## Appendix: Resonant charge capture by an oxide defect, from nuclear tunnelling to thermal activation

**Premises and conventions.** A defect captures a carrier from a state of fixed energy. One harmonic coordinate $Q$ with mass $M$ and angular frequency $\omega$ describes the nuclei. The frequency is the same before and after capture, and the equilibrium position shifts by $\Delta Q$. The level is aligned with the carrier energy: the relaxed total energies before and after capture are equal. The two nuclear Hamiltonians are

$$H_f=\frac{P^2}{2M}+\frac{M\omega^2Q^2}{2},\qquad H_c=\frac{P^2}{2M}+\frac{M\omega^2(Q-\Delta Q)^2}{2}.$$

The electronic coupling $V$ is weak enough for first-order perturbation theory and does not depend on $Q$. The vibrations before capture are in equilibrium at temperature $T$. Further,

$$E_R=\frac{M\omega^2\Delta Q^2}{2},\qquad S=\frac{E_R}{\hbar\omega},\qquad \beta=\frac{1}{k_BT},\qquad x=\frac{\hbar\omega}{2k_BT}.$$

$E_R$ is the relaxation energy and $S$ the Huang–Rhys factor. The rate $\Gamma$ refers to an occupied carrier state, so the temperature dependence of the carrier population is not part of it.

### Problem 1. The classical barrier

Find the energy that classical nuclei need to reach the crossing of the two potentials.

**Solution.** At the crossing $Q^2=(Q-\Delta Q)^2$, hence $Q=\Delta Q/2$. The potential energy there is

$$\frac{M\omega^2}{2}\left(\frac{\Delta Q}{2}\right)^2=\frac{E_R}{4}.$$

Both minima lie at zero energy, so the classical barrier is $E_R/4$ for capture and for the reverse process.

### Problem 2. The transitions that resonance permits

Let the electronic energy have a normalised broadening profile $g(E)$ that vanishes for $|E|\ge\hbar\omega$ and does not depend on temperature. Express the capture rate by overlaps of vibrational states, and calculate these overlaps.

**Solution.** Let $|m\rangle$ be the eigenstates of $H_f$ and $|\tilde n\rangle$ those of $H_c$. Fermi's golden rule gives

$$\Gamma=\frac{2\pi|V|^2}{\hbar}\sum_{m,n}p_m\,|\langle\tilde n|m\rangle|^2\,g\big((n-m)\hbar\omega\big),\qquad p_m=(1-q)q^m,\quad q=e^{-2x}.$$

Since $g$ vanishes at every nonzero multiple of $\hbar\omega$, the terms with $n=m$ remain:

$$\Gamma=\Gamma_0\,G(T),\qquad \Gamma_0=\frac{2\pi|V|^2g(0)}{\hbar},\qquad G=\sum_m p_m\,|\langle\tilde m|m\rangle|^2.$$

The shifted states are $|\tilde m\rangle=e^{-iP\Delta Q/\hbar}|m\rangle$. With $P=i\sqrt{M\hbar\omega/2}\,(a^\dagger-a)$ the shift operator becomes

$$D=e^{\sqrt S\,(a^\dagger-a)}=e^{-S/2}\,e^{\sqrt S\,a^\dagger}e^{-\sqrt S\,a},$$

because $M\omega\Delta Q^2/(2\hbar)=S$ and $[a,a^\dagger]=1$. Expand the right-hand exponential on $|m\rangle$ and the left-hand one on $\langle m|$. Each lowers the quantum number by some $k$, and orthogonality pairs equal $k$:

$$\langle m|D|m\rangle=e^{-S/2}\sum_{k=0}^{m}\frac{(-S)^k}{(k!)^2}\frac{m!}{(m-k)!}=e^{-S/2}L_m(S),$$

where $L_m$ is the Laguerre polynomial. This number is real, so $|\langle\tilde m|m\rangle|^2=e^{-S}L_m(S)^2$.

### Problem 3. The thermal sum

Sum the contributions of all vibrational levels in closed form.

**Solution.** The sum to evaluate is

$$G=(1-q)\,e^{-S}\sum_{m=0}^{\infty}q^m L_m(S)^2 .$$

For $0<q<1$ and $S>0$ the Hardy–Hille formula, taken at equal arguments, reads

$$\sum_{m=0}^{\infty}q^mL_m(S)^2=\frac{1}{1-q}\exp\left(-\frac{2qS}{1-q}\right)I_0\left(\frac{2S\sqrt q}{1-q}\right),$$

with the modified Bessel function $I_0$. From $q=e^{-2x}$ follow

$$1+\frac{2q}{1-q}=\frac{1+q}{1-q}=\coth x,\qquad \frac{2\sqrt q}{1-q}=\frac{1}{\sinh x}.$$

Therefore

$$G=e^{-S\coth x}\,I_0(z),\qquad z=\frac{S}{\sinh x}.\tag{1}$$

For $T\to0$ at fixed $S$, $z\to0$ and $I_0\to1$, so $G\to e^{-S}$. This is the squared overlap of the two ground states: capture persists without thermal excitation, by nuclear tunnelling.

### Problem 4. The exponent for $z\gg1$

Find the leading form of $G$ when $S/\sinh x\gg1$.

**Solution.** Start from

$$I_0(z)=\frac1\pi\int_0^\pi e^{z\cos\theta}\,d\theta .$$

For large $z$ the integral comes from small $\theta$, where $\cos\theta\simeq1-\theta^2/2$. The Gaussian integral gives

$$I_0(z)\simeq\frac{e^z}{\sqrt{2\pi z}}\left(1+\frac{1}{8z}\right),$$

where the correction follows from the term $\theta^4/24$ of the cosine. To leading order, Eq. (1) becomes

$$G\simeq\sqrt{\frac{\sinh x}{2\pi S}}\;\exp\left[-S\left(\coth x-\frac{1}{\sinh x}\right)\right].$$

Since $(\cosh x-1)/\sinh x=\tanh(x/2)$,

$$G\simeq\sqrt{\frac{\sinh x}{2\pi S}}\;\exp\left[-S\tanh\frac{\hbar\omega}{4k_BT}\right].\tag{2}$$

For $k_BT\gg\hbar\omega$ the exponent tends to $-S\hbar\omega/(4k_BT)=-E_R/(4k_BT)$, the Boltzmann factor of the barrier in Problem 1. As the temperature falls, the hyperbolic tangent approaches 1 and the exponent approaches $-S$, the tunnelling value of Problem 3. The prefactor in Eq. (2) retains the condition $z\gg1$; at lower temperatures Eq. (1) applies.

### Problem 5. The apparent activation energy

Define $E_a=-d\ln\Gamma/d\beta$, the local slope of an Arrhenius plot. Find the part due to the exponent, the part due to the prefactor, and the value that follows from Eq. (1).

**Solution.** $\Gamma_0$ does not depend on temperature. The exponent in Eq. (2) contributes

$$E_{\exp}=S\,\frac{d}{d\beta}\tanh\frac{\beta\hbar\omega}{4}=\frac{E_R}{4}\,\mathrm{sech}^2\frac{\hbar\omega}{4k_BT}.\tag{3}$$

At every finite temperature the squared hyperbolic secant is below 1, so $E_{\exp}<E_R/4$. With $u=\hbar\omega/(4k_BT)$ the approach to the classical barrier is

$$E_{\exp}=\frac{E_R}{4}\left[1-u^2+O(u^4)\right].$$

The factor $\sqrt{\sinh x}$ in Eq. (2) adds $-\tfrac12\,d\ln\sinh x/d\beta$, hence

$$E_a\simeq\frac{E_R}{4}\,\mathrm{sech}^2\frac x2-\frac{\hbar\omega}{4}\coth x.\tag{4}$$

For $k_BT\gg\hbar\omega$ the second term tends to $-k_BT/2$.

Without the large-$z$ form, differentiate Eq. (1), using $I_0'=I_1$ and $dx/d\beta=\hbar\omega/2$:

$$E_a=\frac{E_R}{2\sinh^2x}\left[\cosh x\,\frac{I_1(z)}{I_0(z)}-1\right].\tag{5}$$

When $S\to\infty$ at fixed $x$, the Bessel ratio tends to 1. Then $E_a/E_R\to(\cosh x-1)/(2\sinh^2x)=\tfrac14\mathrm{sech}^2(x/2)$, in agreement with Eq. (3). When instead $T\to0$ at fixed $S$, the ratio tends to $z/2$ and Eq. (5) gives $E_a\to E_R(S-2)\,e^{-\hbar\omega/k_BT}$ for $S\ne2$. The activation energy then vanishes, but with a different exponential from that of Eq. (3), whose premise $z\gg1$ no longer holds.

### Problem 6. The vibrational energy at which capture takes place

Relate $E_a$ to the mean vibrational energy of the nuclei that undergo capture.

**Solution.** Write $E_m=(m+\tfrac12)\hbar\omega$ and $p_m=e^{-\beta E_m}/Z$. The overlaps do not depend on temperature, so differentiation of $\ln G$ gives

$$E_a=\langle E\rangle_{\rm cap}-\langle E\rangle_{\rm th},\qquad \langle E\rangle_{\rm cap}=\frac{\sum_m E_m\,q^mL_m(S)^2}{\sum_m q^mL_m(S)^2},\tag{6}$$

with the thermal mean $\langle E\rangle_{\rm th}=(\hbar\omega/2)\coth x$. Inserting Eq. (4) yields, for $z\gg1$,

$$\langle E\rangle_{\rm cap}\simeq\frac{E_R}{4}\,\mathrm{sech}^2\frac{x}{2}+\frac{\hbar\omega}{4}\coth x .$$

At fixed $x$ the first term grows in proportion to $S$ and the second does not depend on $S$. Equation (3) is thus the leading part of the energy at which capture takes place.

A classical oscillator of energy $E_m$ turns back at $Q=\sqrt{2E_m/(M\omega^2)}$. For $E_m<E_R/4$ this point lies before the crossing at $\Delta Q/2$. Capture from such a level is nuclear tunnelling, assisted by the thermal population of the level.

### Problem 7. A trap in an Al$_2$O$_3$ gate oxide

A model trap in Al$_2$O$_3$ has an assumed relaxation energy of 1.5 eV and an assumed phonon energy of 50 meV. Its level is aligned with the carrier energy. Find the rate exponent and the activation energy at 400 K. Then find the factor by which capture slows down when the oxide cools to 300 K.

**Solution.** The Huang–Rhys factor is $S=E_R/\hbar\omega=$ 30. At 400 K, $x=$ 0.725 and $z=S/\sinh x=$ 37.9. The ratio of $I_0(z)$ to its leading form $e^z/\sqrt{2\pi z}$ is 1.0033, so the condition for Eq. (2) is met. The exponent is

$-S\tanh(\hbar\omega/4k_BT)=$ −10.4,

whereas the classical exponent $-E_R/(4k_BT)$ equals −10.9. Equation (3) gives

$E_{\exp}=$ 0.330 eV,

which is 12.1 % below the classical barrier of 0.375 eV. The table compares the activation energies at both temperatures.

| Activation energy (eV) | 400 K | 300 K |
|---|---|---|
| Classical barrier, $E_R/4$ | 0.375 | 0.375 |
| Exponent, Eq. (3) | 0.330 | 0.299 |
| Exponent and prefactor, Eq. (4) | 0.310 | 0.283 |
| Bessel form, Eq. (5) | 0.309 | 0.282 |

The sum in Eq. (6) gives a mean capture energy of 0.350 eV at 400 K, which lies below the crossing. The levels $m=0$ to 6 lie below it, and they carry 48.9 % of the capture rate.

The temperature $T$ is varied in the figure, which shows the activation energy from Eq. (5) and the exponent's part from Eq. (3) at fixed $E_R=$ 1.5 eV and $\hbar\omega=$ 50 meV. Both curves fall on cooling and stay below the classical barrier $E_R/4$, with the Bessel form the lower of the two. The vertical lines mark the two temperatures of the table.

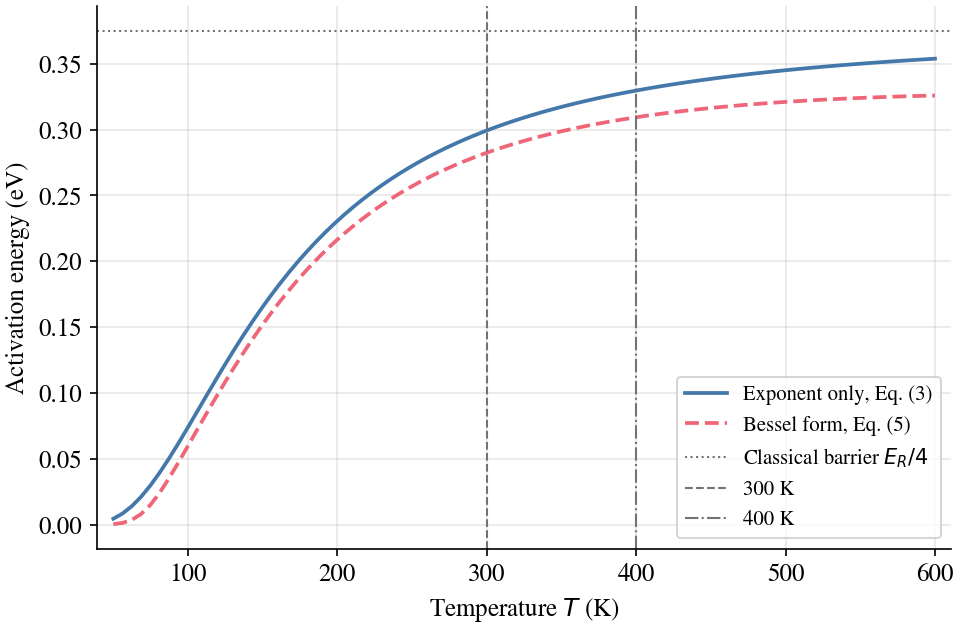

For the slowdown, let $\beta_1$ belong to 400 K and $\beta_2>\beta_1$ to 300 K. Integration of Eq. (3) gives the factor due to the exponent,

$$\exp\left[\int_{\beta_1}^{\beta_2}E_{\exp}\,d\beta\right]=\exp\left[S\tanh\frac{\beta_2\hbar\omega}{4}-S\tanh\frac{\beta_1\hbar\omega}{4}\right],$$

which equals 21.0. Since $E_{\exp}$ falls with increasing $\beta$, a projection that holds it at its value for $\beta_1$ gives a larger factor, 24.2. The classical barrier gives a still larger one, 37.6. With the prefactor included, Eq. (1) gives 17.6.

For this model trap, a projection from 400 K to 300 K with the constant barrier $E_R/4$ therefore overestimates the capture time at the lower temperature by a factor of 2.14. The cause is that the activation energy lies below $E_R/4$ over the whole range: since $I_1(z)<I_0(z)$, Eq. (5) gives a smaller value than Eq. (3), which itself lies below $E_R/4$. The activation energy is already only 0.309 eV at 400 K, and it is 0.282 eV at 300 K.